# Zero-fail bound for dropping a test: comments in the margin

**The statement commented on.** A production test of silicon diodes measures the breakdown voltage. On $n$ independent diodes that pass all other tests, it finds no fail. Then, with confidence $1-d$, dropping the test adds an escape rate below

$$u_n = 1-d^{1/n},\qquad 0<d<1 .$$

At $d=$ 0.05, that is at 95 % confidence, $u_n$ is about $3/n$.

**Conventions.** Voltages and currents are magnitudes in reverse bias. A diode fails the breakdown test if its breakdown voltage $V_B$ lies below the limit $V_{\min}$. A *unique fail* is a diode that fails this test and passes all others. $X$ is the number of unique fails among the $n$ diodes. The rate to be bounded is

$$p = P(\text{fails breakdown test}\mid\text{passes all other tests}).$$

## Comments on the terms

**"adds an escape rate": why $p$ bounds it.** An escape is a shipped part that is defective. A part that fails the breakdown test need not be defective, and a part that passes every test may be. So $p$ and the added escape rate are different quantities, and a step is needed between them.

Take $p<1$. Among parts that pass all other tests, let $e_0$ be the defective share of those that pass the breakdown test, and $q$ the defective share of those that fail it. With the test in place, the shipped parts have escape rate $e_0$. Without it, they have

$$e_1=(1-p)\,e_0+p\,q .$$

The added rate is therefore

$$e_1-e_0=p\,(q-e_0)\le p ,$$

because $q\le 1$ and $e_0\ge 0$. Any upper bound on $p$ is an upper bound on the added escape rate. 

**"parts that pass all other tests": which parts to count.** Suppose $N$ diodes enter the flow and $n<N$ of them pass all other tests. The sample size in the formula is $n$. Since $u_n$ falls as $n$ grows, inserting $N$ gives a smaller number. That number bounds a different rate: the probability that an entering diode passes all other tests and fails this one. This probability is $yp$, where $y$ is the yield of the other tests.

The order of tests matters for the same reason. If the breakdown test comes first and its fails leave the flow, their other results are missing, and it is unknown whether these fails were unique. If it comes last and the fails of the other tests have left the flow, each diode that reaches it has passed all others, and each fail it finds is unique.

**"no unique fails": a case in which there can be none.** Let the reverse current $I(V)$ of each diode rise strictly and continuously with voltage, and let measurements be free of error. The breakdown voltage is defined by $I(V_B)=I_t$ at a test current $I_t$. A leakage test fails the diode if $I(V_r)>I_{\max}$. Suppose $V_r\ge V_{\min}$ and $I_{\max}\le I_t$. A breakdown fail has $V_B<V_{\min}\le V_r$, hence

$$I(V_r)>I(V_B)=I_t\ge I_{\max},$$

and the diode fails the leakage test too. Under these premises $p=0$ without any sampling.

**"a test": one test at a time.** Set $V_r=V_{\min}$ and $I_{\max}=I_t$ in the last comment. The two tests then give the same verdict on every diode, so neither has a unique fail. Dropping either one adds no escapes. Dropping both ships every diode that they alone would have caught. Zero unique fails for each of two tests is thus no evidence for dropping the pair. For a joint removal, count the parts that pass all *retained* tests and fail at least one of the removed ones. The bound then applies to that count.

**"with confidence $1-d$": what is random.** The rate $p$ is a fixed unknown number; the sample is random. The rule is:

- if $X=0$, claim that $p<u_n$;
- if $X\ge1$, claim nothing.

Confidence $1-d$ means that, for every value of $p$, the rule makes a false claim with probability at most $d$. It does not mean that a claim, once made, is true with probability $1-d$. On a line with $p=2u_n<1$, every claim made is false. Such claims have probability

$$(1-2u_n)^n<(1-u_n)^{2n}=d^2,$$

since $1-2u_n<(1-u_n)^2$. The guarantee concerns this probability of reaching a false claim.

## First derivation: from the verdicts

This route uses the pass or fail verdicts and looks for the worst value of $p$.

**Step 1: probability of a clean sample.** Each diode passes the breakdown test with probability $1-p$, and the diodes are independent. Hence

$$P(X=0)=(1-p)^n .$$

**Step 2: probability of a false claim.** Let the rule claim $p<u$, with a number $u$ between 0 and 1 still to be chosen. If the true $p$ is below $u$, the claim is true whenever it is made, and the probability of a false claim is zero. If $p\ge u$, the claim is false whenever it is made, and it is made when $X=0$. So

$$P(\text{false claim})=\begin{cases}0, & p<u,\\ (1-p)^n, & p\ge u.\end{cases}$$

**Step 3: the worst case.** The function $(1-p)^n$ decreases with $p$. On the range $p\ge u$ its maximum lies at the edge $p=u$:

$$\max_p P(\text{false claim})=(1-u)^n .$$

**Step 4: choice of $u$.** The guarantee requires $(1-u)^n\le d$, which is

$$u\ge 1-d^{1/n}.$$

The smallest permitted value is $u_n=1-d^{1/n}$. This proves the bound, and it also proves that the bound cannot be tightened: for a smaller $u$, a line with $p=u$ produces false claims with probability above $d$. $\blacksquare$

**The gap this closes.** Solving $(1-p)^n=d$ for $p$ gives the right number but does not say why one value of $p$ settles the matter for all. Step 3 supplies the reason: larger rates produce clean samples less often, and smaller rates make the claim true.

Which rate $p$ makes a false claim most likely? The curve shows the probability of a clean sample against $p$ for $n=$ 3000 diodes, with $u_n$ marked for $d=$ 0.05. To the left of $u_n$ a clean sample leads to a true claim; from $u_n$ on it leads to a false one, and there the curve falls from its highest value, $d$, at the edge $p=u_n$.

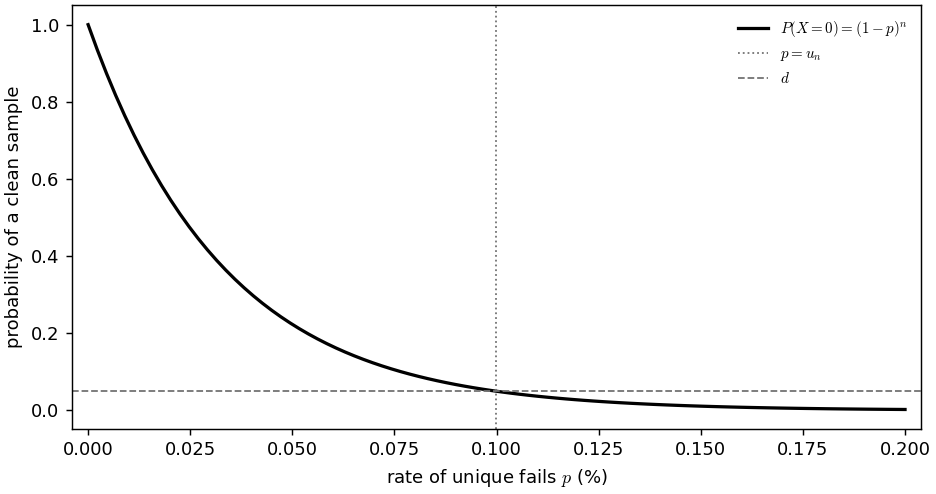

## Second derivation: from the smallest reading

This route uses the measured voltages. It finds a random quantity whose distribution contains no unknown parameter, so there is no worst case to search for.

**Step 1: the share below the smallest reading.** Among diodes that pass all other tests, let the breakdown voltage have density $f(v)$ and distribution function $F(v)=P(V_B\le v)$. The $n$ readings are independent draws from it, and $V_{(1)}$ is the smallest. Define

$$W=F\big(V_{(1)}\big),$$

the share of the population that lies at or below the smallest reading. $W$ is random because $V_{(1)}$ is.

**Step 2: density of the smallest reading.** For $V_{(1)}$ to fall between $v$ and $v+dv$, one of the $n$ diodes must read in that interval and the other $n-1$ must read above it. To first order in $dv$, the probability is

$$g(v)\,dv=n\,f(v)\,[1-F(v)]^{n-1}\,dv .$$

**Step 3: distribution of $W$.** Integrate $g$ over the voltages with $F(v)\ge u$ and substitute $s=F(v)$, $ds=f(v)\,dv$:

$$P(W\ge u)=\int_u^1 n(1-s)^{n-1}\,ds=(1-u)^n .$$

The density $f$ has dropped out. With $u=u_n$ this gives

$$P(W\ge u_n)=d,\qquad P(W<u_n)=1-d .$$

**Step 4: from $W$ to $p$.** Since $F$ is continuous, $p=P(V_B<V_{\min})=F(V_{\min})$. No unique fail means $V_{(1)}\ge V_{\min}$. Because $F$ does not decrease,

$$X=0\quad\Rightarrow\quad p=F(V_{\min})\le F\big(V_{(1)}\big)=W .$$

A false claim needs $X=0$ and $p\ge u_n$ together. Then $W\ge p\ge u_n$, and the event $W\ge u_n$ has probability $d$. So a false claim has probability at most $d$, for every $p$ and every density $f$. $\blacksquare$

**What this route gives in addition.** The event $W<u_n$ covers all limits up to the smallest reading at once, since $F(v)\le W$ for every $v\le V_{(1)}$. The limit may therefore be chosen after the readings are known, anywhere up to $V_{(1)}$, and the confidence remains at least $1-d$. The first route fixes the limit beforehand.

**A model to see the quantities.** Let breakdown voltages follow the logistic distribution $F(v)=1/(1+e^{(V_0-v)/s})$ with assumed centre $V_0=$ 70 V and assumed scale $s=$ 1 V. The limit is 60 V, and 3000 diodes are measured at $d=$ 0.05. The model has $p=$ 0.00454 %, while the bound is $u_n=$ 0.0998 %. A clean sample, and with it a claim, occurs with probability 0.873. If the smallest reading is 62 V, then $W=$ 0.0335 %. This is below $u_n$, so the claim is true in the model even for a limit raised to that reading.

## Comments on the number 3

**"about $3/n$": from which side.** Write $L=-\ln d$, so that $u_n=1-e^{-L/n}$. For $t>0$ we have $1-t<e^{-t}<1$. Integration from 0 to $x>0$ gives

$$x-\frac{x^2}{2}<1-e^{-x}<x .$$

With $x=L/n$,

$$\frac{L}{n}-\frac{L^2}{2n^2}<u_n<\frac{L}{n}.$$

At $d=$ 0.05, $L=$ 2.9957, which is below 3. Hence $u_n<3/n$, and the short form errs towards caution. The 3 belongs to this value of $d$; for another confidence, $L$ takes its place.

| $n$ | $u_n$ in % | $3/n$ in % |
|---|---|---|
| 30 | 9.503 | 10.00 |
| 300 | 0.9936 | 1.000 |
| 3000 | 0.09981 | 0.1000 |
| 30000 | 0.009985 | 0.01000 |

**Sample size for a target.** To claim $p<p^*$, require $u_n\le p^*$, which is $(1-p^*)^n\le d$. Taking logarithms and dividing by the negative number $\ln(1-p^*)$ reverses the inequality:

$$n\ge\frac{\ln d}{\ln(1-p^*)} .$$

For $p^*=$ 0.01 % and $d=$ 0.05, the smallest whole number is $n=$ 29956.

**Sampling instead of dropping.** Suppose a random fraction $\varphi<1$ of the diodes that pass all other tests still gets the breakdown test, and the fails found are removed. Per diode that passes all other tests, $1-\varphi p$ are shipped and $(1-\varphi)p$ are shipped fails. Their expected numbers in a large population have the ratio

$$p_\varphi=\frac{(1-\varphi)\,p}{1-\varphi p}\le p .$$

Its derivative with respect to $p$ is $(1-\varphi)/(1-\varphi p)^2>0$. So $p<u_n$ implies that $p_\varphi$ is below the same expression with $u_n$ in place of $p$. For $\varphi=$ 10 % and the 3000 diodes above, this bound is 0.0898 %.

**Searching through several tests.** If $r$ tests are examined and each one with a clean sample is called droppable, there are $r$ chances of a false claim. The probability of at least one is no larger than the sum of the $r$ probabilities, even if all tests were run on the same diodes. Using $d/r$ for each test keeps the total at or below $d$. The bound for each single removal becomes $1-(d/r)^{1/n}$. For $r=$ 10 and 3000 diodes it is 0.176 %.

## What each route assumes

**Both routes** assume that the sampled diodes are independent, that they come from the population to be shipped, and that $p$ stays the same after the test is dropped. Both also assume that $n$ is fixed without regard to the breakdown results.

**The first route** needs the verdicts alone. The voltage may have any distribution, including one with jumps, and the limit is fixed before the data are seen.

**The second route** needs readings whose distribution has a density, and the same density for all $n$ diodes. In return, the limit may follow the data.

The first route also shows what happens when its premises are changed.

**Unequal rates.** Let the diodes be independent with different fail probabilities $p_i$ and mean $\bar p$. The geometric mean of the numbers $1-p_i$ does not exceed their arithmetic mean, so

$$P(X=0)=\prod_{i=1}^n(1-p_i)\le(1-\bar p)^n .$$

Steps 2 to 4 go through with $\bar p$ in place of $p$. The bound holds for the mean rate of the sampled diodes.

**A finite lot.** Draw $n$ diodes without replacement from a lot of $M$ that holds $K$ unique fails, with $n\le M-K$. Then

$$P(X=0)=\prod_{i=0}^{n-1}\frac{M-K-i}{M-i}\le\Big(1-\frac KM\Big)^n ,$$

because each factor is at most $(M-K)/M$. For $n>M-K$ a clean sample is impossible. The bound therefore holds for $K/M$, the share in the whole lot with the sampled diodes included.

**Diodes that share a wafer.** Take $k\ge2$ diodes from each of $m$ wafers, so $n=mk$. Let wafer $j$ have its own fail probability $Q_j$. The $Q_j$ are independent, with one common distribution of mean $p$, and the diodes of a wafer are independent once $Q_j$ is given. Then

$$P(X=0)=\Big(E\big[(1-Q)^k\big]\Big)^m .$$

The function $(1-Q)^k$ is convex, so by Jensen's inequality this is at least $(1-p)^{mk}$, and strictly larger if $Q$ varies and $p<1$. At $p=u_n$ the false-claim probability then exceeds $d$, and the bound with $n$ diodes loses its guarantee.

A safe replacement follows from $(1-Q)^k\le 1-Q$, which gives

$$P(X=0)\le(1-p)^m .$$

Steps 2 to 4 now yield the bound $1-d^{1/m}$: wafers are counted instead of diodes. Equality occurs when each wafer fails as a whole or passes as a whole, so without further knowledge of $Q$ this bound cannot be tightened. For 30 wafers with 100 diodes each, it is 9.50 %, against 0.0998 % for the same number of independent diodes.